# Maxwell–Wagner relaxation of an insulator on silicon

An insulating layer on conducting silicon has one capacitance at low frequency and a smaller one at high frequency. The passage between them is the Maxwell–Wagner relaxation. Route A below finds its frequency from the impedances of the layers, and Route B from the motion of charge after a voltage step. At each **Predict**, write down an answer before reading on.

## The stack and the premises

An insulator of thickness $d_{ox}$ and permittivity $\varepsilon_{ox}$ lies on silicon of thickness $d_s$, permittivity $\varepsilon_s$ and conductivity $\sigma$. The subscript "ox" labels the insulator, whether it is an oxide or a nitride. Units are SI, and the permittivities include the factor $\varepsilon_0$.

A metal plate on the insulator is held at the voltage $V(t)$, and a metal plate on the back of the silicon is grounded. The $x$ axis runs from the top plate at $x=-d_{ox}$, through the interface at $x=0$, to the back plate at $x=d_s$. Fields and currents are positive along $+x$. Sheet charges, currents, capacitances, conductances and energies are taken per unit area.

Both routes start from five premises.

- **P1.** The plates are equipotentials that cover the layers. The fields point along $x$ and do not vary sideways.
- **P2.** The field is quasi-static, so the voltage between the plates is the integral of the electric field across the stack.
- **P3.** The insulator carries no conduction current and holds no free charge. Its permittivity is a real constant.
- **P4.** The silicon has a real, constant permittivity and obeys Ohm's law $j=\sigma E$, with no diffusion current. The conductivity is constant and uniform up to the interface, so charge stopped by the insulator forms a sheet of zero thickness.
- **P5.** The back contact passes current without a voltage drop.

The layers are described by two capacitances and one conductance:

$$c_{ox}=\frac{\varepsilon_{ox}}{d_{ox}},\qquad c_s=\frac{\varepsilon_s}{d_s},\qquad g=\frac{\sigma}{d_s}.\tag{1}$$

The series value of the two capacitances, and its distance from the insulator value, are

$$c_\infty=\frac{c_{ox}c_s}{c_{ox}+c_s},\qquad \Delta c=c_{ox}-c_\infty=\frac{c_{ox}^2}{c_{ox}+c_s}.\tag{2}$$

For a drive $V=V_0\cos\omega t$, define $c'$ and $c''$ through the steady-state charge on the top plate:

$$Q=V_0\,(c'\cos\omega t+c''\sin\omega t).\tag{3}$$

Phasors carry a hat and the time factor $e^{+i\omega t}$. Equation (3) then reads $\hat Q=\hat c\,\hat V$, with the complex capacitance $\hat c=c'-ic''$. The current in the lead, $J=dQ/dt$, has the phasor $(i\omega c'+\omega c'')\hat V$. The stack therefore acts as a capacitance $c'$ in parallel with a conductance $g_p=\omega c''$, and "the capacitance" will mean $c'$.

> **Predict.** What is the capacitance for a constant voltage, and what is it as $\omega\to\infty$?

In the steady state at constant voltage no current crosses the insulator, so none flows in the silicon. By Ohm's law the field in the silicon vanishes, the whole voltage lies across the insulator, and the capacitance is $c_{ox}$. As $\omega\to\infty$, the ratio $\sigma/(\omega\varepsilon_s)$ of conduction current to displacement current in the silicon goes to zero. The stack becomes two dielectrics in series, with capacitance $c_\infty$.

The two currents in the silicon have equal amplitudes at the dielectric relaxation frequency $\omega_d=\sigma/\varepsilon_s$. The result to be derived is that the capacitance passes the midpoint between $c_{ox}$ and $c_\infty$ at a lower frequency:

$$\omega_{MW}=\frac{\sigma}{\varepsilon_s+\varepsilon_{ox}\,d_s/d_{ox}}.\tag{4}$$

## Route A: impedances in the sinusoidal steady state

### A1. Find what the layers share

> **Predict.** Conduction current flows in the silicon and not in the insulator. Which quantity has the same value in both layers?

Let $\rho$ be the free charge per unit volume and $D=\varepsilon E$ the electric displacement. Gauss's law is $\partial D/\partial x=\rho$, and conservation of charge is $\partial\rho/\partial t+\partial j/\partial x=0$. Substituting the first into the second gives

$$\frac{\partial}{\partial x}\left(j+\frac{\partial D}{\partial t}\right)=0.$$

The total current, conduction plus displacement, is thus the same at every depth. In the insulator $j=0$, and $D$ equals the charge $Q$ on the top plate, so this common value is the lead current $J$. For phasors,

$$\hat J=i\omega\varepsilon_{ox}\hat E_{ox}=(\sigma+i\omega\varepsilon_s)\hat E_s.\tag{5}$$

The coefficients in (5) do not depend on $x$ within a layer, so for $\omega\neq0$ the field is uniform within each layer.

### A2. Add the voltages

> **Predict.** Do the admittances of the two layers add, or do their impedances?

The layers carry the same total current, and by P2 and P5 their voltages sum to $V$. The impedances therefore add. Taking the two fields from (5) and using (1),

$$\hat V=\hat E_{ox}d_{ox}+\hat E_sd_s=\hat J\left[\frac{1}{i\omega c_{ox}}+\frac{1}{g+i\omega c_s}\right].\tag{6}$$

The bracket is the impedance of a capacitor $c_{ox}$ in series with the parallel pair $g$ and $c_s$. This is the equivalent circuit of the stack, and its inner node is the interface.

### A3. Locate the pole

> **Predict.** The time constant will be a capacitance divided by $g$. Is that capacitance $c_s$, the series value $c_\infty$, or the sum $c_{ox}+c_s$?

Over a common denominator the bracket in (6) becomes

$$\frac{g+i\omega(c_{ox}+c_s)}{i\omega c_{ox}\,(g+i\omega c_s)}.$$

Since $\hat c=\hat J/(i\omega\hat V)$, inverting this fraction and dividing by $i\omega$ gives

$$\hat c=c_{ox}\,\frac{g+i\omega c_s}{g+i\omega(c_{ox}+c_s)}=c_{ox}\,\frac{1+i\omega/\omega_d}{1+i\omega\tau},\qquad \tau=\frac{c_{ox}+c_s}{g}.\tag{7}$$

The answer is the sum. From the interface, $c_{ox}$ leads to the top plate and $c_s$ to the back plate. The source holds both plates at prescribed potentials, so a change in the potential of the interface charges the two capacitors in parallel, through the single conductance $g$.

The frequency $\omega_d=g/c_s$ appears in the numerator of (7), where it sets the zero of $\hat c$. The pole is set by $1/\tau$.

### A4. Separate the step from the background

> **Predict.** How far has $c'$ fallen at $\omega\tau=1$, and what does $c''$ do there?

From (2) and (7), $c_{ox}/\omega_d=c_{ox}c_s/g=c_\infty\tau$. The numerator of (7) can therefore be rearranged:

$$c_{ox}\left(1+\frac{i\omega}{\omega_d}\right)=c_{ox}+i\omega\tau c_\infty=c_\infty(1+i\omega\tau)+\Delta c.$$

Division by $1+i\omega\tau$ leaves a constant and a single relaxation term:

$$\hat c=c_\infty+\frac{\Delta c}{1+i\omega\tau}.\tag{8}$$

Multiply the top and bottom of the fraction by $1-i\omega\tau$, write $u=\omega\tau$, and compare with $\hat c=c'-ic''$:

$$c'=c_\infty+\frac{\Delta c}{1+u^2},\qquad c''=\Delta c\,\frac{u}{1+u^2}.\tag{9}$$

The capacitance falls monotonically from $c_{ox}$ at $u=0$ to $c_\infty$ as $u\to\infty$, and it is halfway between them at $u=1$. The derivative of $u/(1+u^2)$ is $(1-u^2)/(1+u^2)^2$, so $c''$ has its maximum, $\Delta c/2$, at the same point. The relaxation frequency is therefore

$$\omega_{MW}=\frac1\tau=\frac{\sigma/d_s}{\varepsilon_{ox}/d_{ox}+\varepsilon_s/d_s}.$$

Multiplying the top and bottom by $d_s$ gives (4) and completes Route A.

## Route B: the interface charge in time

This route uses neither phasors nor impedances, and none of equations (5) to (9). It treats the free charge at the interface as an unknown function of time. The stack is uncharged before $t=0$.

### B1. Find where charge can collect

> **Predict.** When current flows in the silicon, does charge build up in its interior?

Inside the silicon, Ohm's law and Gauss's law give $\partial j/\partial x=\sigma\,\partial E/\partial x=\sigma\rho/\varepsilon_s$. Conservation of charge then requires

$$\frac{\partial\rho}{\partial t}=-\frac{\sigma}{\varepsilon_s}\,\rho,\qquad \rho(x,t)=\rho(x,0)\,e^{-\omega_dt}.$$

An interior that starts neutral stays neutral, whatever voltage is applied. The free charge therefore sits on the two plates and in a sheet at the interface, whose density we call $q(t)$. With no charge inside either layer, Gauss's law makes the field uniform in each.

### B2. Solve the electrostatics at one instant

Let $V_{ox}=E_{ox}d_{ox}$ and $V_s=E_sd_s$ be the voltages across the layers. Gauss's law for a thin box around the interface gives $\varepsilon_sE_s-\varepsilon_{ox}E_{ox}=q$. Together with P2 and P5 this supplies two conditions:

$$c_sV_s-c_{ox}V_{ox}=q,\qquad V_{ox}+V_s=V.\tag{10}$$

> **Predict.** For positive $V$, what sign and size must $q$ have to remove the field from the silicon?

Insert $V_{ox}=V-V_s$ into the first condition and solve:

$$V_s=\frac{c_{ox}V+q}{c_{ox}+c_s},\qquad V_{ox}=\frac{c_sV-q}{c_{ox}+c_s}.\tag{11}$$

The field in the silicon vanishes when $q=-c_{ox}V$, a negative charge. The charge on the top plate is $Q=\varepsilon_{ox}E_{ox}=c_{ox}V_{ox}$, which by (11) is

$$Q=c_\infty V-\frac{c_{ox}}{c_{ox}+c_s}\,q.\tag{12}$$

### B3. Let the charge move

> **Predict.** A positive field in the silicon drives current toward the back plate. Does $q$ rise or fall?

The current $\sigma E_s=gV_s$ carries positive charge away from the interface, and by P3 none arrives through the insulator. The charge therefore falls, at the rate $dq/dt=-gV_s$. Inserting $V_s$ from (11) gives

$$\tau\,\frac{dq}{dt}+q=-c_{ox}V(t),\qquad \tau=\frac{c_{ox}+c_s}{g}.\tag{13}$$

Here $\tau$ arises as the coefficient of a differential equation, and it equals the time constant of Route A.

Now let $V$ step from zero to $V_0$ at $t=0$.

> **Predict.** How much charge is on the top plate just after the step, and how much long afterward?

The conduction current is finite, so $q$ cannot jump and $q(0^+)=0$. The solution of (13) with this initial value is $q=-c_{ox}V_0\,(1-e^{-t/\tau})$. Put it into (12) and use (2):

$$Q(t)=V_0\left[c_\infty+\Delta c\,\bigl(1-e^{-t/\tau}\bigr)\right].\tag{14}$$

The plate takes the charge $c_\infty V_0$ at once. The remainder, $\Delta c\,V_0$, follows with the time constant $\tau$, and the final charge is $c_{ox}V_0$.

### B4. Compare the two decay rates

> **Predict.** Step B1 showed that charge inside the silicon decays at the rate $\omega_d$. Why does charge at the interface decay more slowly?

Set $V=0$ and leave a charge $q$ on the interface. By (11), its electric flux divides between the two layers:

$$\varepsilon_sE_s=\frac{c_s}{c_{ox}+c_s}\,q,\qquad -\varepsilon_{ox}E_{ox}=\frac{c_{ox}}{c_{ox}+c_s}\,q.$$

The flux that crosses the insulator to the top plate drives no current. The flux that enters the silicon drives the current $\sigma E_s=\omega_d\,\varepsilon_sE_s$. The decay rate is thus $\omega_d$ multiplied by the share of the flux that enters the silicon:

$$\frac1\tau=\omega_d\,\frac{c_s}{c_{ox}+c_s}.$$

A thinner insulator draws a larger share of the flux to the top plate and slows the decay.

### B5. Drive the stack with a cosine

Multiply (13) by $e^{t/\tau}/\tau$, so that its left side becomes the derivative of $q\,e^{t/\tau}$. Integration from $q(0)=0$ gives the response to an arbitrary voltage:

$$q(t)=-\frac{c_{ox}}{\tau}\int_0^t e^{-(t-t')/\tau}\,V(t')\,dt'.\tag{15}$$

> **Predict.** Equation (15) averages the voltage over a past interval of order $\tau$. What happens to $q$ when that interval holds many periods of the drive?

Take $V=V_0\cos\omega t$ for $t>0$. Differentiation confirms that

$$\frac{\tau\,e^{t'/\tau}\,(\cos\omega t'+\omega\tau\sin\omega t')}{1+\omega^2\tau^2}$$

is an antiderivative of $e^{t'/\tau}\cos\omega t'$. Evaluating it between $0$ and $t$ turns (15) into

$$q(t)=-c_{ox}V_0\,\frac{\cos\omega t+\omega\tau\sin\omega t-e^{-t/\tau}}{1+\omega^2\tau^2}.$$

The oscillating part has the amplitude $c_{ox}V_0/\sqrt{1+\omega^2\tau^2}$, which tends to zero as $\omega\tau$ grows. Positive and negative half-periods cancel in the average.

Insert $q(t)$ into (12). Once the exponential has died away,

$$Q=V_0\left[\left(c_\infty+\frac{\Delta c}{1+\omega^2\tau^2}\right)\cos\omega t+\frac{\Delta c\,\omega\tau}{1+\omega^2\tau^2}\,\sin\omega t\right].\tag{16}$$

By the definition (3), the coefficient of $V_0\cos\omega t$ is the capacitance. It falls from $c_{ox}$ to $c_\infty$ and passes the midpoint at $\omega=1/\tau$. From (13) and (1),

$$\tau=\frac{d_s}{\sigma}\left(\frac{\varepsilon_{ox}}{d_{ox}}+\frac{\varepsilon_s}{d_s}\right)=\frac{\varepsilon_s+\varepsilon_{ox}\,d_s/d_{ox}}{\sigma}.$$

Its reciprocal is (4), which completes Route B. The two coefficients in (16) equal those in (9), so the routes agree at every frequency.

### B6. Check the energy balance

> **Predict.** Does the total heat released after a voltage step depend on the conductivity?

After the step, (11) gives $V_s=c_{ox}V_0\,e^{-t/\tau}/(c_{ox}+c_s)$. The Joule heat is

$$\int_0^\infty gV_s^2\,dt=\frac{g\tau}{2}\,\frac{c_{ox}^2V_0^2}{(c_{ox}+c_s)^2}=\frac12\,\Delta c\,V_0^2.$$

The conductivity cancels, because $g\tau=c_{ox}+c_s$. For $t>0$ the source delivers the charge $\Delta c\,V_0$ at the voltage $V_0$ and does the work $\Delta c\,V_0^2$. The stored energy rises from $\tfrac12c_\infty V_0^2$ to $\tfrac12c_{ox}V_0^2$, which takes half of that work. The heat accounts for the other half.

## Consequences of the result

### A thin insulator

Introduce the capacitance ratio $r$. Equation (4) becomes

$$\omega_{MW}=\frac{\omega_d}{1+r},\qquad r=\frac{c_{ox}}{c_s}=\frac{\varepsilon_{ox}d_s}{\varepsilon_sd_{ox}}.\tag{17}$$

An insulator is thin in the present sense when $r\gg1$, and then $\omega_{MW}$ lies far below $\sigma/\varepsilon_s$. In this limit $\omega_{MW}$ approaches $g/c_{ox}$, the rate at which the insulator capacitance charges through the resistance of the silicon. The estimate $g/c_{ox}$ exceeds (4) by the fraction $1/r$.

> **Predict.** For large $r$, is the capacitance already close to $c_\infty$ at $\omega_{MW}$?

It is not. Equation (2) gives $\Delta c=r\,c_\infty$, so (9) reads $c'=c_\infty[1+r/(1+u^2)]$. At $u=1$ the capacitance is still $1+r/2$ times the series value. For $r>1$, it comes down to $2c_\infty$ at $u=\sqrt{r-1}$. The frequency $\omega_{MW}$ marks the midpoint of the step on a linear capacitance scale.

### Substrate loss

The mean power drawn from the source is $\tfrac12g_pV_0^2$. From (9), with $\Delta c/\tau=g\,r^2/(1+r)^2$,

$$g_p=g\left(\frac{r}{1+r}\right)^2\frac{u^2}{1+u^2}=\frac{g\,\omega^2c_{ox}^2}{g^2+\omega^2(c_{ox}+c_s)^2}.\tag{18}$$

The loss grows as $\omega^2$ well below $\omega_{MW}$ and levels off above it. For large $r$ the plateau approaches $g$, the conductance of the silicon with no insulator on it.

> **Predict.** At fixed frequency and voltage amplitude, does a higher conductivity raise the loss or lower it?

The derivative of the last form of (18) with respect to $g$ has the sign of $\omega^2(c_{ox}+c_s)^2-g^2$. A small increase of $\sigma$ therefore raises the loss when $\omega>\omega_{MW}$ and lowers it when $\omega<\omega_{MW}$. The loss is greatest for the conductivity that puts $\omega_{MW}$ at the drive frequency.

The loss tangent of the stack follows from (9) as well:

$$\tan\delta=\frac{c''}{c'}=\frac{r\,u}{1+r+u^2}.\tag{19}$$

Its derivative has the sign of $1+r-u^2$, so it peaks at $u=\sqrt{1+r}$ with the height $r/(2\sqrt{1+r})$. By (17) this peak lies at $\omega=\sqrt{\omega_{MW}\,\omega_d}$, above the peak of $c''$.

### A nitride layer on silicon

Take 100 nm of Si₃N₄ on 500 µm of silicon with a resistivity of 20 Ω cm. The relative permittivity of silicon is 11.7, a compiled value at 300 K (Ioffe Institute). The nitride is represented by a lossless model insulator with an assumed relative permittivity of 7, so the results that involve it belong to the model. Ordinary frequencies are $f=\omega/2\pi$.

| Quantity | Value |
|---|---|
| $c_{ox}$ | 620 pF/mm² |
| $c_s$ | 0.2072 pF/mm² |
| $c_\infty$ | 0.2071 pF/mm² |
| $g$ | 10 mS/mm² |
| $r$ | 2991 |
| $f_d=\omega_d/2\pi$ | 7.68 GHz |

> **Predict.** Use $f_d$ and $r$ to estimate the relaxation frequency. What would doubling the nitride thickness do to it?

Equation (17) divides $f_d$ by 2992. The model stack relaxes at $f_{MW}$ = **2.57 MHz**, with the time constant $\tau$ = 62.0 ns. Doubling the nitride thickness halves $r$ and multiplies $f_{MW}$ by $(1+r)/(1+r/2)$, which is 1.999. It leaves $f_d$ unchanged.

Equations (9), (18) and (19) give the response across the step.

| $f$ (MHz) | $c'$ (pF/mm²) | $g_p$ (mS/mm²) | $\tan\delta$ |
|---|---|---|---|
| 0.1 | 619 | 0.0151 | 0.0389 |
| 1 | 538 | 1.32 | 0.389 |
| 2.57 | 310 | 5.00 | 0.999 |
| 10 | 38.5 | 9.38 | 3.87 |
| 100 | 0.615 | 9.99 | 25.8 |
| 1000 | 0.211 | 9.99 | 7.53 |

The loss tangent peaks at 140 MHz with the value 27.3. At 100 MHz, which is 1.3 percent of $f_d$, the parallel conductance has already reached 99.9 percent of $g$.

The plot below shows $c'$ and $c''$ from (9) on logarithmic axes for the model stack, with 100 nm of nitride on 500 µm of 20 Ω cm silicon. At $f_{MW}$, where $c''$ peaks, $c'$ has fallen only to about half of $c_{ox}$ = 620 pF/mm², and by $f_d$ it has leveled off at $c_\infty$ = 0.2071 pF/mm². The loss tangent $c''/c'$ is greatest where $c''$ lies farthest above $c'$, midway between the two marked frequencies on this scale.

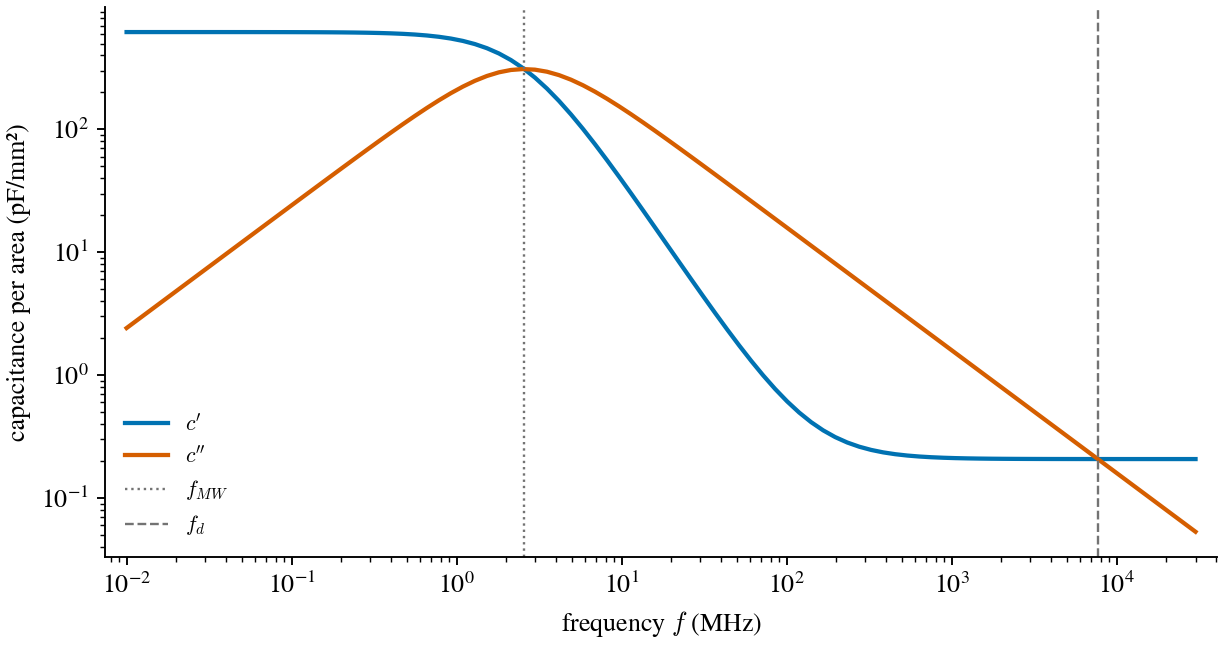

## What each route assumes

### The shared premises

The two routes are independent in method and rest on the same model. Their agreement checks the derivations, and the range of validity of (4) is that of P1 to P5.

| Premise | Use in Route A | Use in Route B |
|---|---|---|
| P1, one dimension | Makes the total current the same at every depth | Makes the fields uniform in the neutral layers |
| P2, quasi-static field | Lets the voltages add in (6) | Gives the second condition in (10) |
| P3, ideal insulator | Leaves displacement current alone in the insulator in (5) | Removes any current into the interface from above in (13) |
| P4, uniform ohmic silicon | Gives one admittance $g+i\omega c_s$ for the silicon | Keeps the interior neutral and puts $q$ in a sheet |
| P5, ideal back contact | Adds no third impedance to (6) | Adds no third voltage to (10) |

### What Route A adds

Route A assumes that every quantity oscillates at one nonzero frequency. It needs no initial condition, and it takes the existence of the steady state as a premise.

It uses the material constants at one frequency at a time. Equations (5) to (7) therefore still hold if the permittivities and the conductivity are given their values at that frequency. Reading (9) as a single step with its midpoint at $1/\tau$ needs the further premise, contained in P3 and P4, that these values do not depend on frequency.

Route A needs no separate condition on the interface charge, because (5) contains one. Rearranged, it reads $i\omega(\varepsilon_s\hat E_s-\varepsilon_{ox}\hat E_{ox})=-\sigma\hat E_s$, which is the phasor form of $dq/dt=-gV_s$.

### What Route B adds

Route B assumes an initial state, with a neutral interior and no charge at the interface. An initial sheet charge $q_0$ would add $q_0e^{-t/\tau}$ to (15) and leave (16) unchanged. The route also assumes from its first step that $D$ and $j$ follow the field without delay, since (10) and (13) relate values at one instant.

In return it covers any waveform through (15), and it proves that the steady state assumed in Route A is reached. To read $1/\tau$ in (13) as a decay rate, it assumes that a source prescribes the voltage between the plates at every instant.

> **Predict.** Disconnect the source while the interface is still charging. At what rate does $q$ now relax?

With the lead open, $Q$ is constant and $V$ is free to change. The first condition in (10) becomes $c_sV_s=q+Q$, so

$$\frac{dq}{dt}=-\frac{g}{c_s}\,(q+Q)=-\omega_d\,(q+Q).$$

The rate is now $\omega_d$. The pole of (7) thus gives the relaxation at fixed voltage, and its zero gives the relaxation at fixed plate charge.

### What the uniform conductivity decides

> **Predict.** Change P4 so that a layer of silicon of fixed thickness $w$ under the insulator holds no carriers. Does the relaxation frequency rise or fall?

That layer adds the impedance $w/(i\omega\varepsilon_s)$ to (6), and the conducting thickness becomes $d_s-w$. The two lossless layers combine into one capacitance $c_w$, which takes the place of $c_{ox}$. Steps A3 and A4 then give

$$\omega_{MW}(w)=\frac{\sigma}{\varepsilon_s+c_w\,(d_s-w)},\qquad \frac1{c_w}=\frac{d_{ox}}{\varepsilon_{ox}}+\frac{w}{\varepsilon_s}.\tag{20}$$

Both $c_w$ and $d_s-w$ decrease as $w$ grows, so the frequency rises. For an assumed $w$ of 200 nm, the model stack relaxes at 5.64 MHz in place of 2.57 MHz. At $w=0$ the silicon conducts up to the interface, and (20) reduces to (4).